# Electronic friction from Ehrenfest dynamics, and the noise it lacks

An ion moving in a metal under the mean force of the electrons feels a friction $\Lambda$, and $\Lambda/M$ is the golden-rule relaxation rate of its vibration. The mean force carries no fluctuations, so hot electrons damp the ion without heating it. The problems below derive these statements and apply them to a model of N$_2$ on the basal plane of Ru.

**Conventions.**

- $u$ is the displacement of one nuclear coordinate $R$ from equilibrium, and $M$ is its mass.
- $k$ labels independent-electron spin-orbitals with energies $\varepsilon_k$. Sums over $k,k'$ run over all ordered pairs, spin included.
- The electrons see $H=H_0+uW$ with $W=\partial V/\partial R$ taken at $u=0$, and $W_{kk'}=\langle k|W|k'\rangle$.
- $f_k=f(\varepsilon_k)$ is the Fermi function at electron temperature $T_e$, with the chemical potential fixed at $E_F$.
- The electrons form a continuum large enough that $T_e$ is unaffected by the ion.
- $\omega_{kk'}=(\varepsilon_k-\varepsilon_{k'})/\hbar$.

## Problem 1: The mean force has a memory

In Ehrenfest dynamics the ion obeys $M\ddot u=-K_b u-\mathrm{tr}(\rho_1W)$. Here $K_b$ is the bare spring constant and $\rho_1$ is the change of the one-electron density matrix. Find the force to first order in $u$, with $u\to0$ in the far past.

**Solution.** The first-order Liouville equation is
$$i\hbar\dot\rho_1=[H_0,\rho_1]+u\,[W,f].$$
Since $[W,f]_{kk'}=W_{kk'}(f_{k'}-f_k)$, its solution is
$$\rho_{1,kk'}(t)=-\frac{i}{\hbar}W_{kk'}(f_{k'}-f_k)\int_0^\infty ds\,e^{-i\omega_{kk'}s}u(t-s).$$
In the trace, exchanging $k$ and $k'$ cancels the cosine part of the exponential:
$$-\mathrm{tr}(\rho_1W)=\frac1\hbar\sum_{kk'}|W_{kk'}|^2(f_{k'}-f_k)\int_0^\infty ds\,\sin(\omega_{kk'}s)\,u(t-s).$$
Integration by parts splits this into a static part and a part that depends on velocity:
$$-\mathrm{tr}(\rho_1W)=u(t)\sum_{kk'}|W_{kk'}|^2\frac{f_{k'}-f_k}{\varepsilon_k-\varepsilon_{k'}}-\int_0^\infty ds\,K(s)\,\dot u(t-s),$$
$$K(s)=\sum_{kk'}|W_{kk'}|^2\,\frac{f_{k'}-f_k}{\varepsilon_k-\varepsilon_{k'}}\cos(\omega_{kk'}s).$$
For equal energies the quotient stands for its limit $-f'(\varepsilon_k)$. The static part changes the spring constant from $K_b$ to $M\omega^2$, which defines the vibrational frequency $\omega$.

## Problem 2: Slow ions feel friction

Let $K(s)$ decay before the velocity changes. Find the friction coefficient.

**Solution.** To lowest order in the nuclear velocity, $\dot u(t-s)$ is replaced by $\dot u(t)$. The memory term becomes $-\Lambda\dot u$ with $\Lambda=\int_0^\infty K(s)\,ds$. Using $\int_0^\infty\cos(\omega_{kk'}s)\,ds=\pi\hbar\,\delta(\varepsilon_k-\varepsilon_{k'})$,
$$\Lambda(T_e)=\pi\hbar\sum_{kk'}|W_{kk'}|^2\,[-f'(\varepsilon_k)]\,\delta(\varepsilon_k-\varepsilon_{k'}).$$
Every term is non-negative, so the force opposes the motion. For $T_e\to0$, $-f'(\varepsilon)\to\delta(\varepsilon-E_F)$ and
$$\Lambda=\pi\hbar\sum_{kk'}|\langle k|\partial V/\partial R|k'\rangle|^2\,\delta(\varepsilon_k-E_F)\,\delta(\varepsilon_{k'}-E_F).$$
With $F=-M\omega^2u$ the equation of motion is $M\ddot R=F-\Lambda\dot R$.

## Problem 3: The golden rule gives the same rate

Treat the vibration as a quantum oscillator with $n$ quanta, coupled to the electrons by $uW$. Find the relaxation rate of $\langle n\rangle$.

**Solution.** The squared matrix element of $u$ between $n$ and $n-1$ is $n\hbar/(2M\omega)$. The golden rule then gives the rate $nA_\downarrow$ for losing a quantum and $(n+1)A_\uparrow$ for gaining one, where
$$A_\downarrow=\frac{\pi}{M\omega}\sum_{kk'}|W_{kk'}|^2f_k(1-f_{k'})\,\delta(\varepsilon_{k'}-\varepsilon_k-\hbar\omega),$$
and $A_\uparrow$ has $f_{k'}(1-f_k)$ in place of $f_k(1-f_{k'})$. Hence
$$\frac{d\langle n\rangle}{dt}=-A_\downarrow\langle n\rangle+A_\uparrow(\langle n\rangle+1)=-\gamma_\omega\,(\langle n\rangle-n_B),\qquad\gamma_\omega=A_\downarrow-A_\uparrow.$$
For Fermi functions $A_\uparrow=e^{-\hbar\omega/k_BT_e}A_\downarrow$, so $n_B=1/(e^{\hbar\omega/k_BT_e}-1)$. The quantum oscillator therefore reaches the electron temperature.

The products of occupations in $\gamma_\omega$ reduce to a difference:
$$\gamma_\omega=\frac{\pi}{M\omega}\sum_{kk'}|W_{kk'}|^2(f_k-f_{k'})\,\delta(\varepsilon_{k'}-\varepsilon_k-\hbar\omega).$$
When $\hbar\omega$ is small on the energy scales over which $f$ and the coupling vary, $f_k-f_{k'}\to-\hbar\omega f'(\varepsilon_k)$, and
$$\frac1{T_1}=\gamma_\omega\to\frac{\Lambda}{M}.$$
If the coupling-weighted density of pairs is constant in energy, the equality holds for any $\hbar\omega$, because $\int[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,d\varepsilon=\hbar\omega$. At $T_e=0$, $A_\uparrow=0$ and $1/T_1$ is the decay rate of the state $n=1$.

## Problem 4: The fluctuations that the mean discards

The force operator is $\hat F=-\sum_{kk'}W_{kk'}c_k^\dagger c_{k'}$. Find the strength of its equilibrium fluctuations.

**Solution.** For independent electrons Wick's theorem gives the symmetrised correlation of $\delta\hat F=\hat F-\langle\hat F\rangle$:
$$S(t)=\tfrac12\langle\delta\hat F(t)\delta\hat F(0)+\delta\hat F(0)\delta\hat F(t)\rangle=\sum_{kk'}|W_{kk'}|^2f_k(1-f_{k'})\cos(\omega_{kk'}t).$$
Its time integral contains $2\pi\hbar\,\delta(\varepsilon_k-\varepsilon_{k'})$. With $f(1-f)=-k_BT_e f'$,
$$\int_{-\infty}^{\infty}S(t)\,dt=2\pi\hbar\sum_{kk'}|W_{kk'}|^2f_k(1-f_k)\,\delta(\varepsilon_k-\varepsilon_{k'})=2\Lambda k_BT_e.$$
At the vibrational frequency the same correlation has the Fourier component
$$\tilde S(\omega)=\hbar M\omega(A_\downarrow+A_\uparrow)=M\gamma_\omega\hbar\omega\coth\frac{\hbar\omega}{2k_BT_e}.$$
For $\hbar\omega\ll k_BT_e$ and $\gamma_\omega\to\Lambda/M$ this is again $2\Lambda k_BT_e$. The fluctuations then act on the ion as a classical white noise $\xi$:
$$M\ddot R=F-\Lambda\dot R+\xi,\qquad\langle\xi(t)\xi(t')\rangle=2\Lambda k_BT_e\,\delta(t-t').$$
Ehrenfest dynamics replaces $\hat F$ by its expectation value. It keeps $\Lambda$ and sets $\xi=0$.

## Problem 5: Mean energy with and without noise

Let $\gamma=\Lambda/M\ll\omega$. Compare the mean vibrational energy $\langle E\rangle$ in the two descriptions, for a classical ensemble of ions that starts in equilibrium at temperature $T_0$.

**Solution.** Friction removes power $\Lambda\langle\dot u^2\rangle$, and white noise of strength $2\Lambda k_BT_e$ supplies $\Lambda k_BT_e/M$:
$$\frac{d\langle E\rangle}{dt}=-\gamma M\langle\dot u^2\rangle+\gamma k_BT_e.$$
For weak damping $M\langle\dot u^2\rangle=\langle E\rangle$ when averaged over a period. Therefore
$$\langle E\rangle_{\text{noise}}=k_BT_e+k_B(T_0-T_e)\,e^{-\gamma t}.$$
Without $\xi$ the supply term is missing:
$$\langle E\rangle_{\text{Ehrenfest}}=k_BT_0\,e^{-\gamma t}.$$
With noise the ions reach $T_e$. In Ehrenfest dynamics they come to rest at any $T_e$.

## Problem 6: N$_2$ on the basal plane of Ru

An N$_2$ molecule of mass 28 amu vibrates as a rigid unit against a fixed basal-plane surface of Ru. The electrons are held at 1500 K from $t=0$ on, and the vibration starts at 300 K. Find $T_1$ and the energy of the vibration.

**Model.** All of the following are assumed parameters.

| Parameter | Assumed value |
|---|---|
| Vibrational quantum $\hbar\omega$ | 25 meV |
| Molecular orbitals coupled to the metal | 2, equivalent |
| Level position $\varepsilon_a-E_F$ | 1.5 eV |
| Half-width $\Delta$ of each level, independent of energy and $u$ | 1 eV |
| Level shift $g=d\varepsilon_a/du$ | 2 eV/Å |

Each orbital and spin has its own continuum of metal states, and electrons are the sole source of damping.

**Solution.** Each of the four spin-orbitals has the projected density of states
$$\rho(\varepsilon)=\frac1\pi\,\frac{\Delta}{(\varepsilon-\varepsilon_a)^2+\Delta^2}.$$
Since $W=g\sum_a|a\rangle\langle a|$, the result of Problem 2 becomes
$$\Lambda(T_e)=4\pi\hbar g^2\int d\varepsilon\,\rho(\varepsilon)^2\,[-f'(\varepsilon)].$$
This gives $\Lambda=$ 5.67 × 10⁻¹⁵ kg/s, which is 1.12 times the value at $T_e=0$. The relaxation time is
$$T_1=M/\Lambda=8.20\ \text{ps}.$$

The premises can be checked within the model:

- The damping is weak, with $\gamma/\omega=$ 0.00321.
- The golden-rule rate at the full $\hbar\omega$ is $\gamma_\omega=$ 1.000 $\Lambda/M$.
- The noise at the vibrational frequency is $\tilde S(\omega)=$ 1.003 $\times\,2\Lambda k_BT_e$.

The table gives mean energies above the potential minimum in meV. The last column is $\hbar\omega(\langle n\rangle+\tfrac12)$ from Problem 3, started with thermal occupation at 300 K.

| $t$ (ps) | Ehrenfest | Friction and noise | Golden rule |
|---|---|---|---|
| 0 | 25.9 | 25.9 | 27.8 |
| 5 | 14.1 | 73.1 | 74.3 |
| 15 | 4.15 | 113 | 113 |
| 40 | 0.197 | 128 | 129 |

With noise the energy approaches $k_BT_e=$ 129 meV. It passes half of that value at
$$t_{1/2}=T_1\ln\frac{2(T_e-T_0)}{T_e}=3.85\ \text{ps}.$$

At $t=0$ the two descriptions disagree on the direction of the heat flow. With noise the vibration gains $\gamma k_B(T_e-T_0)=$ 12.6 meV/ps. In Ehrenfest dynamics it loses $\gamma k_BT_0=$ 3.15 meV/ps, so energy passes from the colder vibration to the hotter electrons. Adding $\xi$ with strength $2\Lambda k_BT_e$ restores the flow toward a common temperature.

From a common starting energy the two descriptions part at once: with noise the mean energy climbs toward $k_BT_e$, while in Ehrenfest dynamics it decays toward zero. The curves show $\langle E\rangle$ from Problem 5 against time for the N$_2$ model, with the electrons held at 1500 K, $T_0=$ 300 K and $T_1=$ 8.20 ps. The horizontal line marks $k_BT_e$.

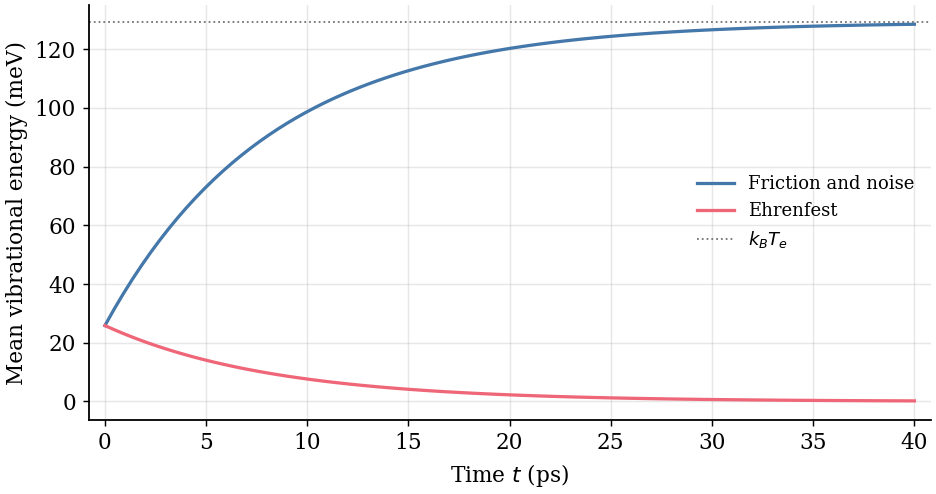

